\section*{Premises and conventions}

A quartz plate of thickness $t_q$ carries on one face a bonded metal film of thickness $h$. Both layers are linear, lossless and laterally uniform, and they move in thickness shear: the displacement $u(z,t)$ lies in the plane and depends on the depth $z$ alone. Piezoelectric coupling, electrode mass and the load of the liquid are neglected, so both outer faces are free of traction.

Each layer has density $\rho$, shear modulus $G$, shear wave speed $v=\sqrt{G/\rho}$ and shear acoustic impedance $Z=\rho v$, with index $q$ for quartz and $f$ for film. The bare plate has the fundamental frequency $f_0=v_q/(2t_q)$. The loaded resonator has the frequency $f$, and $\omega=2\pi f>0$.

\section*{Problem 1 (6 marks)}

Derive the resonance condition of the plate with its film.

\subsection*{Solution}

Put the interface at $z=0$, the quartz in $-t_q<z<0$ and the film in $0<z<h$. With $k=\omega/v$ in each layer, the standing waves that have zero traction $G\,\partial_z u$ at the outer faces have the amplitudes
\begin{equation}
u_q=A\cos[k_q(z+t_q)],\qquad u_f=B\cos[k_f(h-z)].
\end{equation}
Define the phases $\theta_q=k_qt_q$ and $\theta_f=k_fh$. Since $Gk=\rho v^2\omega/v=\omega Z$, continuity of displacement and of traction at $z=0$ gives
\begin{equation}
A\cos\theta_q=B\cos\theta_f,\qquad -Z_qA\sin\theta_q=Z_fB\sin\theta_f .
\end{equation}
A solution with nonzero amplitudes requires a vanishing determinant:
\begin{equation}
Z_q\sin\theta_q\cos\theta_f+Z_f\sin\theta_f\cos\theta_q=0. \label{det}
\end{equation}
The phases are $\theta_q=2\pi ft_q/v_q=\pi f/f_0$ and $\theta_f=2\pi fh/v_f$. Where the two cosines differ from zero, division by their product yields
\begin{equation}
Z_q\tan\frac{\pi f}{f_0}+Z_f\tan\frac{2\pi fh}{v_f}=0. \label{zmatch}
\end{equation}

\section*{Problem 2 (5 marks)}

Let $x=f/f_0$, $r=Z_f/Z_q$, and let $m=\rho_fh/(\rho_qt_q)$ be the ratio of areal masses, film to quartz. Rewrite the condition in these variables. Show that for $0<m<r/2$ the lowest resonance lies in $1/2<x<1$ and is the one root there.

\subsection*{Solution}

From the definitions,
\begin{equation}
\frac{m}{r}=\frac{\rho_fh}{\rho_qt_q}\,\frac{\rho_qv_q}{\rho_fv_f}=\frac{hv_q}{t_qv_f}=\frac{2f_0h}{v_f},
\end{equation}
so $\theta_f=\pi mx/r$, and equation \eqref{zmatch} becomes
\begin{equation}
F(x)=\tan(\pi x)+r\tan\frac{\pi mx}{r}=0. \label{reduced}
\end{equation}
For $m<r/2$ and $0<x\le1$ the film phase lies between 0 and $\pi/2$. The interval then divides as follows.
\begin{itemize}
\item For $0<x<1/2$ both tangents are positive, and there is no root.
\item At $x=1/2$ the left side of \eqref{det} equals $Z_q\cos\theta_f>0$, and there is no resonance.
\item For $1/2<x\le1$ both terms of $F$ increase with $x$. $F$ rises from $-\infty$ to $F(1)=r\tan(\pi m/r)>0$, so it has one root, and that root lies below $x=1$.
\end{itemize}
The film therefore lowers the frequency.

\section*{Problem 3 (8 marks)}

(a) Expand the relative shift $\delta=(f-f_0)/f_0$ through third order in $m$ at fixed $r$, and compare it with $-m/(1+m)$. (b) Treat the case $r=1$. (c) For $r>1$, $m<1$ and $m<r/2$, decide whether $f$ lies above or below $f_0/(1+m)$.

\subsection*{Solution}

(a) With $x=1+\delta$, $\tan(\pi x)=\tan(\pi\delta)$. At $m=0$, $x=1$ the slope $\partial F/\partial x=\pi$ is nonzero, so the root has a power series in $m$ that starts at $\delta=0$. Using $\tan y=y+y^3/3+\dots$ in \eqref{reduced} and dividing by $\pi$,
\begin{equation}
\delta+\frac{\pi^2\delta^3}{3}+m(1+\delta)+\frac{\pi^2m^3}{3r^2}=O(m^4).
\end{equation}
First order gives $\delta=-m$, and second order gives $\delta=-m+m^2$. With $\delta^3=-m^3+O(m^4)$ the third order follows:
\begin{equation}
\delta=-m+m^2+\left[-1+\frac{\pi^2}{3}\left(1-\frac1{r^2}\right)\right]m^3+O(m^4).
\end{equation}
Because $-m/(1+m)=-m+m^2-m^3+\dots$,
\begin{equation}
\delta=-\frac{m}{1+m}+\frac{\pi^2}{3}\left(1-\frac{1}{r^2}\right)m^3+O(m^4). \label{series}
\end{equation}
The shift equals $-m/(1+m)$ through second order, and the impedance ratio enters at third order.

(b) For $r=1$ the condition is $\tan(\pi x)=-\tan(\pi mx)$. The root of Problem 2 satisfies $\pi x+\pi mx=\pi$, so $x=1/(1+m)$ and $\delta=-m/(1+m)$ to all orders.

(c) Evaluate $F$ at $x_1=1/(1+m)$, which lies in $1/2<x_1<1$. With $a=\pi m/(1+m)<\pi/2$,
\begin{equation}
F(x_1)=r\tan\frac ar-\tan a .
\end{equation}
The function $\tan y/y$ increases on $0<y<\pi/2$, since
\begin{equation}
\frac{d}{dy}\,\frac{\tan y}{y}=\frac{y-\sin y\cos y}{y^2\cos^2y}>0 .
\end{equation}
Hence $F(x_1)<0$ for $r>1$. As $F$ increases, its root lies above $x_1$, and $f>f_0/(1+m)$.

\section*{Problem 4 (4 marks)}

Solve for the film thickness at a given frequency, for a film phase below $\pi/2$. State also the thicknesses that follow from the linear relation $\delta=-m$ and from the period relation $\delta=-m/(1+m)$.

\subsection*{Solution}

In this range the principal arctangent inverts \eqref{zmatch}:
\begin{equation}
h=\frac{v_f}{2\pi f}\arctan\left[-\frac{Z_q}{Z_f}\tan\frac{\pi f}{f_0}\right]. \label{inverse}
\end{equation}
The linear relation gives $m=1-f/f_0$ and the period relation gives $m=f_0/f-1$. With $h=m\rho_qt_q/\rho_f$,
\begin{equation}
h_{\rm lin}=\frac{\rho_qt_q}{\rho_f}\left(1-\frac f{f_0}\right),\qquad
h_{\rm per}=\frac{\rho_qt_q}{\rho_f}\left(\frac{f_0}{f}-1\right). \label{approx}
\end{equation}
For $f<f_0$, $h_{\rm lin}<h_{\rm per}$. Under the conditions of Problem 3(c), $f_0/f-1<m$, and therefore $h_{\rm per}<h$.

\section*{Problem 5 (7 marks)}

A model nickel film of thickness 5 $\mu$m is plated on a 9 MHz crystal. Its grains have a [001] axis along the film normal and arbitrary rotations about it. The film has the bulk elastic constant $C_{44}=$ 124.2 GPa (room temperature, compiled value, Blaschke) and an assumed density of 8.9 g\,cm$^{-3}$. The quartz has an assumed density of 2.65 g\,cm$^{-3}$ and an assumed shear wave speed of 3300 m\,s$^{-1}$. Find the resonance frequency and the thickness that each relation of Problem 4 assigns to it.

\subsection*{Solution}

\textbf{Film modulus.} For in-plane displacements that depend on $z$ alone, a cubic crystal with [001] along $z$ has
\begin{equation}
\sigma_{xz}=C_{44}\,\partial_zu_x,\qquad \sigma_{yz}=C_{44}\,\partial_zu_y .
\end{equation}
The stiffness is $C_{44}$ times the unit matrix, which a rotation about $z$ leaves unchanged. Every grain thus has $G_f=C_{44}$, and $v_f=\sqrt{C_{44}/\rho_f}=$ 3736 m\,s$^{-1}$.

\textbf{Dimensionless inputs.} The plate thickness is $t_q=v_q/(2f_0)=$ 183.3 $\mu$m. The two ratios are
\begin{equation}
m=\frac{\rho_fh}{\rho_qt_q}=0.09160,\qquad r=\frac{\rho_fv_f}{\rho_qv_q}=3.802.
\end{equation}
They satisfy $m<r/2$, $m<1$ and $r>1$, so the results of Problems 2 and 3(c) apply.

\textbf{Frequency.} The numerical root of \eqref{reduced} in $1/2<x<1$ is $x=$ 0.91769, which gives $f=$ 8.2592 MHz. The table lists the frequency drop $f_0-f$ that each relation predicts for the stated film, and the thickness that each relation assigns to the frequency just found.

\begin{center}
\begin{tabular}{lcc}
Relation & Drop (kHz) & Assigned thickness ($\mu$m)\\ \hline
Linear, $\delta=-m$ & 824.4 & 4.493\\
Period, $\delta=-m/(1+m)$ & 755.2 & 4.896\\
Impedance-matched, \eqref{zmatch} & 740.8 & 5.000
\end{tabular}
\end{center}

Equation \eqref{inverse} returns the thickness that was put in. The linear relation falls short of it by 507 nm and the period relation by 104 nm, in the order derived in Problem 4.

Both shortfalls grow faster than in proportion to the film thickness, and that of the linear relation stays the larger. The curves show $h-h_{\rm lin}$ and $h-h_{\rm per}$ against the true thickness $h$, each evaluated at the resonance frequency from \eqref{reduced}, with the 9 MHz crystal and the material constants of the model film and quartz held fixed. The vertical line marks the film of 5 $\mu$m.

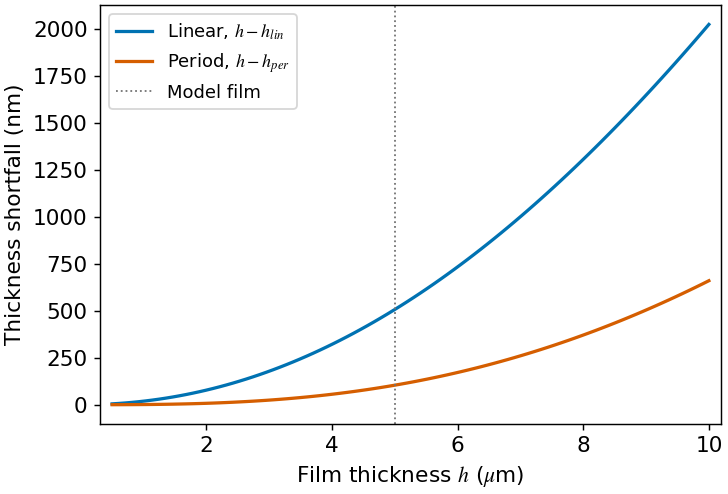

\textbf{Role of the impedance.} The drops from the period relation and from \eqref{zmatch} differ by 14.4 kHz. The third-order term of \eqref{series} alone gives 21.2 kHz for this difference, so at this $m$ the higher orders reduce it. For the model film the thickness is therefore evaluated from \eqref{inverse}, which contains all orders in $m$.